## Appendix: Complete wetting by dispersion forces and the shape of the prewetting line

### Premises and conventions

A planar, inert substrate fills the half-space $z<0$ and is in contact with the vapour of a one-component fluid. In bulk, liquid and vapour coexist at the chemical potential $\mu_0(T)$ with number densities $\rho_l$ and $\rho_v$, and $\Delta\rho=\rho_l-\rho_v>0$. The distance from coexistence is

$$\Delta\mu=\mu_0(T)-\mu\ge 0,$$

which is positive for an undersaturated vapour. Surface quantities are taken per unit area. A prime denotes $d/dT$, and $\simeq$ means that the ratio of the two sides tends to 1 in the limit considered. Four premises are used.

1. **Mean-field film.** The adsorbed film is flat and is described by one variable, the thickness $l$, defined through the excess number of molecules per area, $\Gamma=\Delta\rho\,l$. Fluctuations of $l$ are omitted, and equilibrium is the global minimum of the excess grand potential $\omega(l)$.
2. **Small undersaturation.** The densities keep their coexistence values, so that the bulk pressures are linear in $\Delta\mu$. All coexistence properties are smooth functions of $T$.
3. **Dispersion forces.** Beyond a molecular distance, two fluid molecules interact through $-C_{ff}/r^6$, and a fluid molecule and a substrate atom through $-C_{sf}/r^6$. These potentials are additive and non-retarded. Above a thickness $l_*$ the film is a uniform slab with sharp boundaries, and these potentials supply the interaction between its two interfaces.
4. **First-order wetting.** The interaction $W(l,T)$ between the interfaces is smooth and has a local minimum at a thickness $l_0(T)<l_*$, with curvature $\kappa=\partial_l^2W>0$. Its value there, $S(T)=W(l_0,T)$, passes through zero at the wetting temperature $T_w$ with slope $\sigma=S'(T_w)>0$. At $T_w$, $W$ is positive at every other finite thickness.

At fixed temperature the Gibbs–Duhem relation reads $dp=\rho\,d\mu$. With $p_0$ the coexistence pressure, premise 2 gives $p_l=p_0-\rho_l\Delta\mu$ and $p_v=p_0-\rho_v\Delta\mu$. The grand potential per volume of a bulk phase is $-p$, so replacing a layer of vapour by liquid costs $(p_v-p_l)\,l=\Delta\rho\,\Delta\mu\,l$. Adding the substrate–liquid and liquid–vapour tensions gives

$$\omega=\gamma_{sl}+\gamma_{lv}+V(l),\qquad V(l)=W(l,T)+hl,\qquad h=\Delta\rho\,\Delta\mu, \tag{A1}$$

with $W\to0$ as $l\to\infty$. At coexistence, $S$ is therefore the free energy of the thin film measured from that of an infinitely thick one. We write $t=T-T_w$, so that $S=\sigma t+O(t^2)$.

### The dispersion tail

Consider a molecule at a distance $d$ from a half-space of density $\rho_1$, with the pair potential $-C/r^6$. Integration over planes at distance $z$, with radial coordinate $R$ in each plane, gives its energy:

$$u(d)=-\rho_1C\int_d^\infty dz\int_0^\infty\frac{2\pi R\,dR}{(R^2+z^2)^3}=-\rho_1C\int_d^\infty\frac{\pi\,dz}{2z^4}=-\frac{\pi\rho_1C}{6d^3}. \tag{A2}$$

Two half-spaces of densities $\rho_1$ and $\rho_2$, separated by a gap $l$, then have the interaction energy

$$\rho_2\int_l^\infty u(d)\,dd=-\frac{\pi\rho_1\rho_2C}{12\,l^2}. \tag{A3}$$

With $\theta$ the unit step function, the fluid density of the slab profile can be written as

$$\rho(z)=\rho_l-\rho_l\,\theta(-z)-\Delta\rho\,\theta(z-l).$$

This is a uniform liquid plus two half-spaces of negative density. The pair energy is bilinear in the densities. Terms that involve the uniform liquid, or a half-space with itself, are constant or linear in $l$, and are already contained in the tensions and pressures of (A1). The same holds for terms confined to $z<0$.

Two terms remain. The half-space $z>l$, of density $-\Delta\rho$, interacts across the gap $l$ with the substrate, of density $\rho_s$, and with the fluid half-space $z<0$, of density $-\rho_l$. By (A3) these contribute $+\pi\Delta\rho\,\rho_sC_{sf}/(12l^2)$ and $-\pi\Delta\rho\,\rho_lC_{ff}/(12l^2)$. Their sum is

$$W(l)=-\frac{A}{12\pi l^2},\qquad A=-\pi^2\Delta\rho\,(\rho_sC_{sf}-\rho_lC_{ff}),\qquad l\ge l_*. \tag{A4}$$

In this sign convention a positive Hamaker constant $A$ means that the two interfaces attract each other. Premise 4 requires $W>0$ at large $l$, hence $A<0$: the substrate must attract a distant molecule more strongly than a half-space of liquid would. We define

$$B=\frac{|A|}{12\pi},\qquad C_3=\frac{\pi\rho_sC_{sf}}{6},\qquad \Delta C_3=C_3-\frac{\pi\rho_lC_{ff}}{6}. \tag{A5}$$

Then $W=B/l^2$ and $|A|=6\pi\Delta\rho\,\Delta C_3$, and by (A2) the substrate potential is $-C_3/d^3$.

### The thick film and complete wetting

For $l\ge l_*$ the function to be minimised is $V=B/l^2+hl$. Its derivative vanishes where $h=2B/l^3$, and its second derivative, $6B/l^4$, is positive. The thick film, labelled 2, thus has the thickness

$$l_2=\left(\frac{2B}{h}\right)^{1/3}=\left[\frac{|A|}{6\pi\,\Delta\rho\,\Delta\mu}\right]^{1/3}=\left(\frac{\Delta C_3}{\Delta\mu}\right)^{1/3}, \tag{A6}$$

provided that $\Delta\mu$ is small enough for $l_2$ to exceed $l_*$. Since $hl_2=2B/l_2^2$, its free energy is

$$V_2=\frac{3B}{l_2^2}=\frac32\,hl_2=3\left(\frac{Bh^2}{4}\right)^{1/3}. \tag{A7}$$

The thin film, labelled 1, follows from the expansion $W=S+\tfrac12\kappa(l-l_0)^2+\dots$ about the local minimum. Minimising $W+hl$ gives

$$l_1=l_0-\frac{h}{\kappa}+O(h^2),\qquad V_1=S+hl_0-\frac{h^2}{2\kappa}+O(h^3). \tag{A8}$$

By premise 4, all other thicknesses have a higher free energy at $t=0$ and $h=0$. For small $|t|$ and $h$ the equilibrium state is therefore one of these two.

As $h\to0$, $V_2$ tends to zero and $V_1$ tends to $S$. Above $T_w$, where $S>0$, the thick film is consequently the stable one close to coexistence, and its thickness diverges as $\Delta\mu^{-1/3}$. This divergence is complete wetting.

### Existence of the prewetting line

Let $G(h,T)=V_2-V_1$. Each $V_i$ is stationary with respect to $l$, so its derivative with respect to a parameter equals the partial derivative at fixed $l$. Hence

$$G(0,T)=-S(T),\qquad \frac{\partial G}{\partial h}=l_2-l_1>0. \tag{A9}$$

Below $T_w$, $G$ starts positive and increases with $h$, so the thin film is stable up to coexistence. Above $T_w$, $G$ starts negative. For any small fixed $h>0$, (A9) gives $G(h,T_w)>0$, and by continuity $G$ stays positive there for small enough $t>0$. Thus $G$ has a single zero in $h$, which moves to $h=0$ as $t\to0^+$.

These zeros form the prewetting line $\Delta\mu_{pw}(T)$, which ends on the coexistence curve at $T_w$. Across it the adsorption jumps by $\Delta\Gamma=\Delta\rho\,(l_2-l_1)$.

### The surface Clausius–Clapeyron equation

Each branch obeys the Gibbs adsorption equation $d\omega_i=-s_i\,dT-\Gamma_i\,d\mu$, where $s_i$ is the excess entropy per area. Substituting $d\mu=\mu_0'\,dT-d\Delta\mu$ gives

$$d\omega_i=-\tilde s_i\,dT+\Gamma_i\,d\Delta\mu,\qquad \tilde s_i=s_i+\mu_0'\,\Gamma_i.$$

Along the prewetting line $\omega_1=\omega_2$, so $d\omega_1=d\omega_2$, and

$$\frac{d\Delta\mu_{pw}}{dT}=\frac{\tilde s_2-\tilde s_1}{\Gamma_2-\Gamma_1}. \tag{A10}$$

The entropy $\tilde s_i$ is minus the temperature derivative of $\omega_i$ at fixed $\Delta\mu$. We evaluate it from (A1), again at fixed $l$ by stationarity. The tensions $\gamma_{sl}$ and $\gamma_{lv}$ are common to both branches and cancel in the difference:

$$\tilde s_2-\tilde s_1=\partial_TW(l_1,T)-\frac{B'}{l_2^2}-(\Delta\rho)'\,\Delta\mu\,(l_2-l_1). \tag{A11}$$

Now let $t\to0^+$ along the line. The first term tends to $\partial_TW(l_0,T_w)$, which equals $\sigma$ because $\partial_lW$ vanishes at $l_0$. The second term vanishes as $l_2^{-2}$. So does the third, since $\Delta\mu\,l_2=2B/(\Delta\rho\,l_2^2)$. The numerator of (A10) therefore tends to the constant $\sigma$, while the denominator diverges as $\Delta\rho\,l_2$:

$$\frac{d\Delta\mu_{pw}}{dT}\simeq\frac{\sigma}{\Delta\rho\,l_2}\to0. \tag{A12}$$

In the $(T,\mu)$ plane the slope of the prewetting line is $\mu_0'-d\Delta\mu_{pw}/dT$, which tends to $\mu_0'$. The line meets the coexistence curve tangentially.

To find its shape, insert (A6) into (A12) and multiply by $\tfrac23\Delta\mu_{pw}^{-1/3}$:

$$\frac{d}{dT}\,\Delta\mu_{pw}^{2/3}\simeq\frac{2\sigma}{3}\left(\frac{6\pi}{|A|\,\Delta\rho^2}\right)^{1/3}.$$

The right side has a finite limit at $T_w$. Integrating from $T_w$, where $\Delta\mu_{pw}=0$, and raising the result to the power $3/2$ gives

$$\boxed{\;\Delta\mu_{pw}\simeq\frac{4}{3\,\Delta\rho}\left(\frac{\pi}{|A|}\right)^{1/2}\bigl[\sigma\,(T-T_w)\bigr]^{3/2}\;} \tag{A13}$$

Here $A$ and $\Delta\rho$ are taken at $T_w$, and the result holds as $T\to T_w^+$ under premises 1 to 4. Substitution into (A6) gives the thickness of the thick film on the line, and with it a relation that is free of $A$:

$$l_2\simeq\left(\frac{|A|}{4\pi\sigma t}\right)^{1/2},\qquad \Delta\Gamma\,\Delta\mu_{pw}\simeq\frac23\,\sigma t. \tag{A14}$$

### The first correction

The next term follows from setting $V_1=V_2$ directly. Equations (A7) and (A8), with $h=2B/l_2^3$, give

$$S=\frac{3B}{l_2^2}-\frac{2Bl_0}{l_2^3}+O(h^2).$$

Define $L=(3B/S)^{1/2}$, $x=L/l_2$ and $\varepsilon=l_0/L$, and divide by $S$. The remainder is of order $h^2/S$, which is $O(t^2)$ by (A13). Up to this remainder,

$$x^2\left(1-\tfrac23\,\varepsilon x\right)=1,\qquad \Delta\mu_{pw}=\frac{2B}{\Delta\rho\,L^3}\,x^3=\frac{4}{3\,\Delta\rho}\left(\frac{\pi S^3}{|A|}\right)^{1/2}x^3. \tag{A15}$$

The thick film corresponds to the root that tends to 1 as $\varepsilon\to0$, and $x=1$ reproduces (A13). To first order $x=1+\varepsilon/3$, so that $x^3=1+\varepsilon+O(\varepsilon^2)$.

Since $\varepsilon\propto t^{1/2}$, while the temperature dependence of $B$, $\Delta\rho$, $l_0$ and $S/t$ enters at relative order $t$, the right side of (A13) is corrected by the factor $1+l_0/L+O(t)$.

### Short-range forces

Now replace premise 3 by an exponential tail, $W=W_0e^{-l/\xi}$ for $l\ge l_*$, where $W_0$ and $\xi$ are positive, smooth functions of $T$. The other premises, including the omission of fluctuations, are kept. The stationarity condition is $h=(W_0/\xi)\,e^{-l/\xi}$, so

$$l_2=\xi\ln\frac{W_0}{\xi h},\qquad V_2=h\,(\xi+l_2). \tag{A16}$$

Again $V_2\to0$ as $h\to0$, and the argument from (A9) yields a prewetting line that ends at $T_w$. Up to the $O(h^2)$ term of (A8), the condition $V_1=V_2$ reads

$$S=h\,(\xi+l_2-l_0)=h\,\xi\,y,\qquad y=\ln\frac{h_*}{h},\qquad h_*=\frac{W_0}{\xi}\,e^{1-l_0/\xi}.$$

Inserting $h=h_*e^{-y}$ and taking logarithms gives $y-\ln y=\ln(\xi h_*/S)$. As $t\to0^+$, $y$ diverges and $(\ln y)/y\to0$. Hence $y\simeq\ln(t_*/t)$, with $t_*=\xi h_*/\sigma$ evaluated at $T_w$. From $h=S/(\xi y)$ we obtain

$$\Delta\mu_{pw}\simeq\frac{\sigma}{\Delta\rho\,\xi}\;\frac{T-T_w}{\ln\bigl[t_*/(T-T_w)\bigr]}. \tag{A17}$$

In (A11) the term $B'/l_2^2$ is replaced by $\partial_TW(l_2,T)$. This term and the last one are of order $hl_2$, which tends to zero, so (A12) still holds. The approach to coexistence is again tangential, but the slope vanishes as $1/\ln(t_*/t)$, compared with $t^{1/2}$ for dispersion forces.

### Numerical illustration: a model of H₂ on rubidium

We represent hydrogen on rubidium by a model in which every parameter is assumed, so the results are those of the model. The assumed values are:

- wetting temperature $T_w=$ 18 K;
- densities $\rho_l=$ 22 nm⁻³ and $\rho_v=$ 0.2 nm⁻³;
- dispersion coefficients $C_3=$ 0.25 eV Å³ and $C_{ff}=$ 7 eV Å⁶;
- slope $\sigma=$ 0.3 mJ m⁻² K⁻¹;
- thin-film thickness $l_0=$ 0.1 nm and onset of the tail $l_*=$ 1 nm.

We take these parameters to be independent of temperature, set $S=\sigma t$, make the thin film rigid ($\kappa\to\infty$), and assume that no third state competes with the two branches. Then (A15) has no remainder, and (A10) and (A11) reduce to $d\Delta\mu_{pw}/dT=\sigma/[\Delta\rho\,(l_2-l_0)]$.

Equation (A5) gives $\Delta C_3=$ 0.169 eV Å³. This is positive, as premise 4 requires, and corresponds to $|A|=$ 69.6 meV. The asymptotic law (A13) becomes $\Delta\mu_{pw}/k_B\simeq a\,(t/\mathrm{K})^{3/2}$, with Boltzmann's constant $k_B$ and $a=$ 0.386 K. The table compares this law with the solution of (A15), from which the last three columns are also computed.

| $t$ (K) | $\Delta\mu_{pw}/k_B$ from (A13) (mK) | $\Delta\mu_{pw}/k_B$ from (A15) (mK) | $l_2$ (nm) | $k_B^{-1}\,d\Delta\mu_{pw}/dT$ | $\Delta\Gamma\,\Delta\mu_{pw}/(\sigma t)$ |
|---|---|---|---|---|---|
| 0.01 | 0.386 | 0.389 | 17.2 | 0.0584 | 0.665 |
| 0.03 | 2.01 | 2.03 | 9.90 | 0.102 | 0.664 |
| 0.1 | 12.2 | 12.4 | 5.40 | 0.188 | 0.663 |
| 0.3 | 63.5 | 65.6 | 3.11 | 0.332 | 0.659 |

In every row $l_2$ exceeds $l_*$, so the tail (A4) applies. As $t$ decreases, the film on the line thickens, the slope falls, and the last column approaches the value $2/3$ of (A14). In the last row the solution of (A15) lies above (A13) by 3.31 per cent, against 3.18 per cent from the first correction $l_0/L$.

The solution of (A15) is compared with the asymptotic law (A13) in the figure, which shows the prewetting line of the model with $\sigma=$ 0.3 mJ m⁻² K⁻¹, $|A|=$ 69.6 meV and $l_0=$ 0.1 nm held fixed. Both curves leave the coexistence line $\Delta\mu=0$ tangentially at $T_w$, and they separate slowly as the correction $l_0/L$ grows with $t^{1/2}$. The thin film is stable above the solution of (A15), and the thick film between it and coexistence.

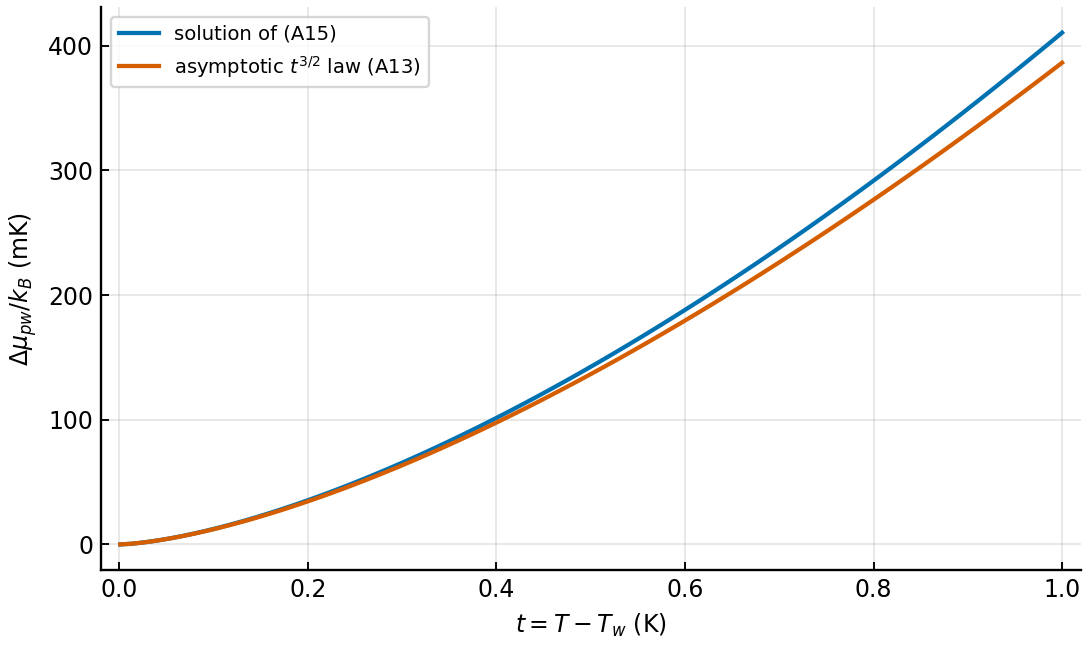

For an ideal vapour, $p_0=\rho_vk_BT$, and premise 2 gives $1-p_v/p_0=\Delta\mu/(k_BT)$. On the isotherm 0.1 K above $T_w$, the thin film of the model therefore remains stable until $1-p_v/p_0$ has fallen to 6.88 × 10⁻⁴. There its thickness jumps from 0.1 nm to 5.40 nm, an adsorption step of 116 molecules per nm². Beyond the step the film grows according to (A6), reaching 11.6 nm at one tenth of that undersaturation and diverging at coexistence.